Quasi-phase-matched second-harmonic generation from periodic junctions

A static field F gives a medium with a third-order response an effective second-order response. The problems below build the harmonic output of a waveguide in which junctions repeat this field along the propagation direction z, first switched on and off, then with alternating polarity.

CONVENTIONS AND PREMISES

All fields point along the same transverse axis and are treated as scalars. The nonlinear polarisation is P = ε₀χ₃E³, with one real, positive, frequency-independent χ₃. Without a static field there is no second-order response.

The optical field is

E = ½ [A₁ exp(i(β₁z − ωt)) + A₂ exp(i(β₂z − 2ωt)) + c.c.],

with β₁ = n₁ω/c and β₂ = 2n₂ω/c. The phase mismatch is Δβ = β₂ − 2β₁, and it is not zero.

The guide has no loss and no reflections. Conversion is low, so A₁ is held constant, and A₂ = 0 at the input. Terms cubic in the optical field are dropped. The static field is uniform over the cross section and switches abruptly along z. Its effect on the refractive indices is dropped until Problem 6.

PROBLEM 1. The field-induced second-order response

A static field F is added to the optical field E. Find the effective χ₂, defined by P = ε₀χ₂E², and the polarisation amplitude at 2ω.

Solution. Expand the cube of the total field:

(F + E)³ = F³ + 3F²E + 3FE² + E³.

The term quadratic in E gives

χ₂ = 3χ₃F.

Reversing F therefore reverses the sign of χ₂.

The square of the pump part of E contains ¼A₁² exp(2i(β₁z − ωt)) and its conjugate. Writing the polarisation at 2ω as ½[P₂ exp(−2iωt) + c.c.] gives

P₂ = ½ ε₀χ₂A₁² exp(2iβ₁z).

PROBLEM 2. Growth of the harmonic, and its limit in a uniform field

Derive the equation for A₂. Then find the largest harmonic amplitude that a uniform field F₀ can produce.

Solution. At frequency 2ω the wave equation reads

(d²/dz² + β₂²) [A₂ exp(iβ₂z)] = −(2ω)² P₂/(ε₀c²).

The left side equals (A₂″ + 2iβ₂A₂′) exp(iβ₂z). For a slowly varying amplitude, A₂″ is dropped against 2iβ₂A₂′. Inserting P₂ and β₂ = 2n₂ω/c gives

A₂′ = i (ω/(2n₂c)) χ₂(z) A₁² exp(−iΔβ z).

With χ₂(z) = 3χ₃F(z), the amplitude after a length L is

|A₂(L)| = (3χ₃ω/(2n₂c)) |A₁|² |J|,
J = ∫₀ᴸ F(z) exp(−iΔβ z) dz.

The remaining task is to make |J| large. For a uniform field,

|J| = 2F₀ |sin(ΔβL/2)| / |Δβ|.

This first reaches its maximum, 2F₀/|Δβ|, at L = π/|Δβ|. Beyond that length the new contributions oppose the accumulated amplitude, which returns to zero at L = 2π/|Δβ|.

PROBLEM 3. Fourier content of an on–off field

The field equals F₀ over a fraction D of each period Λ = 2π/|Δβ| and zero over the rest, with 0 < D < 1. Find its first Fourier coefficient and the duty fraction D that maximises it.

Solution. Let K = 2π/Λ = |Δβ| and write F(z) = Σ Fₘ exp(imKz), summed over all integers m. Place the origin at the centre of an "on" segment. Then

F₁ = (1/Λ) ∫ F₀ exp(−iKz) dz, from −DΛ/2 to DΛ/2,
F₁ = F₀ sin(πD)/π.

Moving the origin changes the phase of F₁ and leaves its magnitude unchanged. Because F(z) is real, F₋₁ has the same magnitude.

The derivative with respect to D is F₀ cos(πD). It vanishes at D = ½, where the second derivative, −πF₀ sin(πD), is negative. The maximum is therefore F₀/π at half duty.

Since the derivative vanishes there, a small duty error changes the coefficient in second order.

PROBLEM 4. Length-squared growth

Find |J| for the on–off field after N whole periods, and define the effective nonlinearity. What changes if the guide ends inside a period?

Solution. Let s = +1 for positive Δβ and s = −1 for negative Δβ, so that Δβ = sK. Insert the Fourier series into J. The term with m = s has a constant integrand; every other term integrates to zero over a whole period. With L = NΛ,

|J| = L |F₁| = L F₀ sin(πD)/π.

The amplitude is the one that a phase-matched guide would have with the constant nonlinearity

χ_eff = 3χ₃F₀ sin(πD)/π,

namely

|A₂(L)| = (ω/(2n₂c)) χ_eff |A₁|² L.

The harmonic power is proportional to |A₂|², so at whole periods it grows as L².

If the guide ends inside a period, the unfinished part changes J by at most F₀DΛ in magnitude. Relative to the sum over N periods this is at most πD/(N sin(πD)), which tends to zero as N grows. The square law is thus the leading behaviour at large N for any end point.

The factor sin(πD)/π belongs to the complex Fourier series. In a cosine series the coefficient is 2F₀ sin(πD)/π, but half of that cosine has the wrong sign of K and does not contribute over whole periods.

PROBLEM 5. From amplitude to power

Both waves fill a cross section of area S evenly. Express the harmonic power P₂ω through the pump power Pω.

Solution. In the amplitude convention used here, a wave of index n carries the power ½nε₀cS|A|². Hence |A₁|² = 2Pω/(n₁ε₀cS), and

P₂ω = ½n₂ε₀cS · (ωχ_eff L/(2n₂c))² · (2Pω/(n₁ε₀cS))².

Collecting factors,

P₂ω = ω² χ_eff² L² Pω² / (2n₁²n₂ε₀c³S).

Doubling the length, the pump power or the static field each multiplies the output by four, as long as A₁ may still be treated as constant.

PROBLEM 6. Junctions of alternating polarity

The field is now +F₀ over the fraction D of each period and −F₀ over the rest. Find χ_eff. Then restore the effect of the static field on the refractive indices.

Solution. The new pattern is twice the on–off pattern minus the constant F₀. The constant has no first Fourier coefficient, so the coefficient doubles for every D:

χ_eff = 6χ₃F₀ sin(πD)/π.

At half duty this is 6χ₃F₀/π, against 3χ₃F₀/π for on–off junctions. For the same F₀, length and pump power, the harmonic power is four times as large.

The integral J shows where the factor comes from. For Δβ > 0, the first half period contributes

F₀ ∫ exp(−iKz) dz from 0 to Λ/2 = 2F₀/(iK).

In the second half the exponential has the opposite sign. On–off junctions contribute nothing there. Reversed junctions change the sign of χ₂ as well, and add a second 2F₀/(iK).

With alternating junctions |J| climbs through both halves of every period, with on–off junctions it climbs in the first half and rests in the second, and in a uniform field it falls back to zero after each period. The curves give |J| in units of F₀/|Δβ| against the guide length in periods Λ = 2π/|Δβ|, all for the same F₀. Both junction patterns have half duty and begin with a full segment of field +F₀.

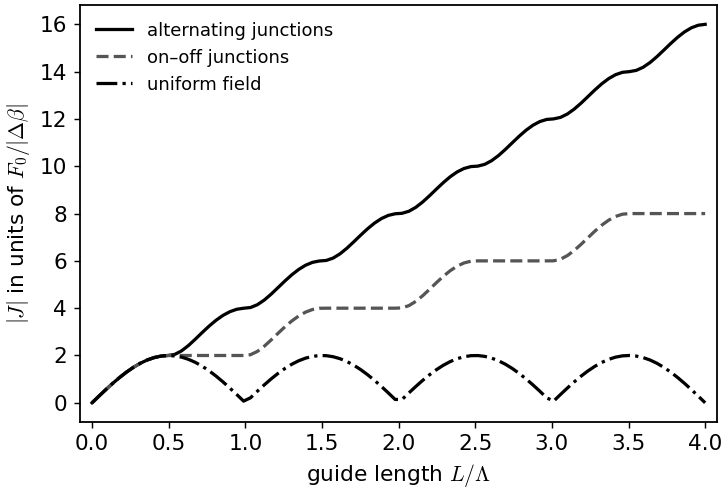

Now take the term 3F²E from Problem 1. It adds q = 3χ₃F² to n² at each frequency. With alternating polarity F² = F₀² everywhere, so both indices stay uniform along the guide:

n₁′ = √(n₁² + q), n₂′ = √(n₂² + q), q = 3χ₃F₀².

The mismatch is Δβ = (2ω/c)(n₂ − n₁). Since n₂′² − n₁′² = n₂² − n₁², the field multiplies Δβ by (n₁ + n₂)/(n₁′ + n₂′). To first order in q its relative change is

δ = −3χ₃F₀²/(2n₁n₂).

A single corrected period therefore restores phase matching along the whole guide. On–off junctions instead modulate the indices, because F² then differs between the segments.

PROBLEM 7. An error in the period

Alternating half-duty junctions are made with the period Λ′ = (1 + ε) 2π/|Δβ|, where |ε| < 1. By what factor R does the harmonic power after N periods fall below its value at ε = 0?

Solution. Let θ = |Δβ|Λ′ = 2π(1 + ε). Each half period contributes a term of magnitude 2F₀ sin(θ/4)/|Δβ|. Successive terms differ by the factor −exp(−iθ/2) for Δβ > 0, and by its conjugate for Δβ < 0. The geometric sum over 2N half periods has the magnitude |sin(Nθ/2)/cos(θ/4)|, so

|J| = (2F₀/|Δβ|) |tan(θ/4) sin(Nθ/2)|.

As ε tends to zero this tends to 4NF₀/|Δβ|, which agrees with Problem 6. Dividing by that value and squaring gives

R = [sin(πNε) / (2N tan(πε/2))]².

R is even in ε, so periods that are too long and too short by the same amount cost the same power. The first zero lies at |ε| = 1/N, where the phase error accumulated over the guide is one full cycle.

For |ε| much smaller than 1, R becomes [sin(πNε)/(πNε)]². The tolerated relative error then shrinks as 1/N while the peak power grows as N².

Now let the period stay at 2π/|Δβ| while the mismatch becomes Δβ(1 + δ), with |δ| < 1. This period is 1 + δ times the one matched to the new mismatch, so ε = δ. R then compares the output with that of N periods matched to the new mismatch.

PROBLEM 8. Design of an alternating-junction guide

A model semiconductor waveguide is 1000 nm wide and 500 nm high. It carries 400 periods of half-duty junctions with alternating polarity. The pump has a vacuum wavelength of 2300 nm and a power of 10 mW.

The assumed model parameters are:

n₁ = 3.0
n₂ = 3.4
χ₃ = 2.5 × 10⁻¹⁹ m²/V²
F₀ = 2 × 10⁷ V/m, directed across the width

Find the period, the effective nonlinearity, the output power and the tolerance on the period.

Solution.

Step 1: period. With λ the vacuum pump wavelength, Δβ = 4π(n₂ − n₁)/λ, so

Λ = λ/(2(n₂ − n₁)) = 2875 nm.

Each polarity occupies half of this, 1438 nm. The total length is L = NΛ = 1.15 mm.

Step 2: effective nonlinearity. The local response has the magnitude 3χ₃F₀ = 1.50 × 10⁻¹¹ m/V. Alternating polarity at half duty multiplies it by 2/π:

χ_eff = 6χ₃F₀/π = 9.55 × 10⁻¹² m/V.

The uniform field corresponds to a potential difference of F₀ × width = 20 V across each junction.

Step 3: output power. The formula of Problem 5 gives

P₂ω = 1.11 × 10⁻⁶ W.

This is the fraction 1.11 × 10⁻⁴ of the pump power, less than a thousandth. In a lossless guide the pump loses the same power, which supports holding A₁ constant.

Step 4: comparison at the same F₀ and pump power.

Uniform field, best length Λ/2: 1.73 × 10⁻¹² W
On–off junctions, half duty, length L: 2.77 × 10⁻⁷ W
Alternating junctions, half duty, length L: 1.11 × 10⁻⁶ W

The first line follows from Problem 2: the largest |J| in a uniform field is 2F₀/|Δβ|, which is 2N times smaller than 4NF₀/|Δβ|. By the square law, on–off junctions need the length 2L to reach the output in the last line.

Step 5: tolerances. Solving R = ½ gives |ε| = 0.111 %. A period error of 3.18 nm, repeated in every period, halves the output.

A duty error does not accumulate in this way. If every period has D = 0.45 instead of ½, the output keeps the fraction sin²(πD) = 0.976.

Step 6: index shift from the static field. Problem 6 gives a relative change of the mismatch of

δ = −1.47 × 10⁻⁵.

Its magnitude is smaller than the half-power tolerance of Step 5. In this model, a period calculated from the field-free indices therefore gives more than half of the output of N periods matched to the shifted mismatch.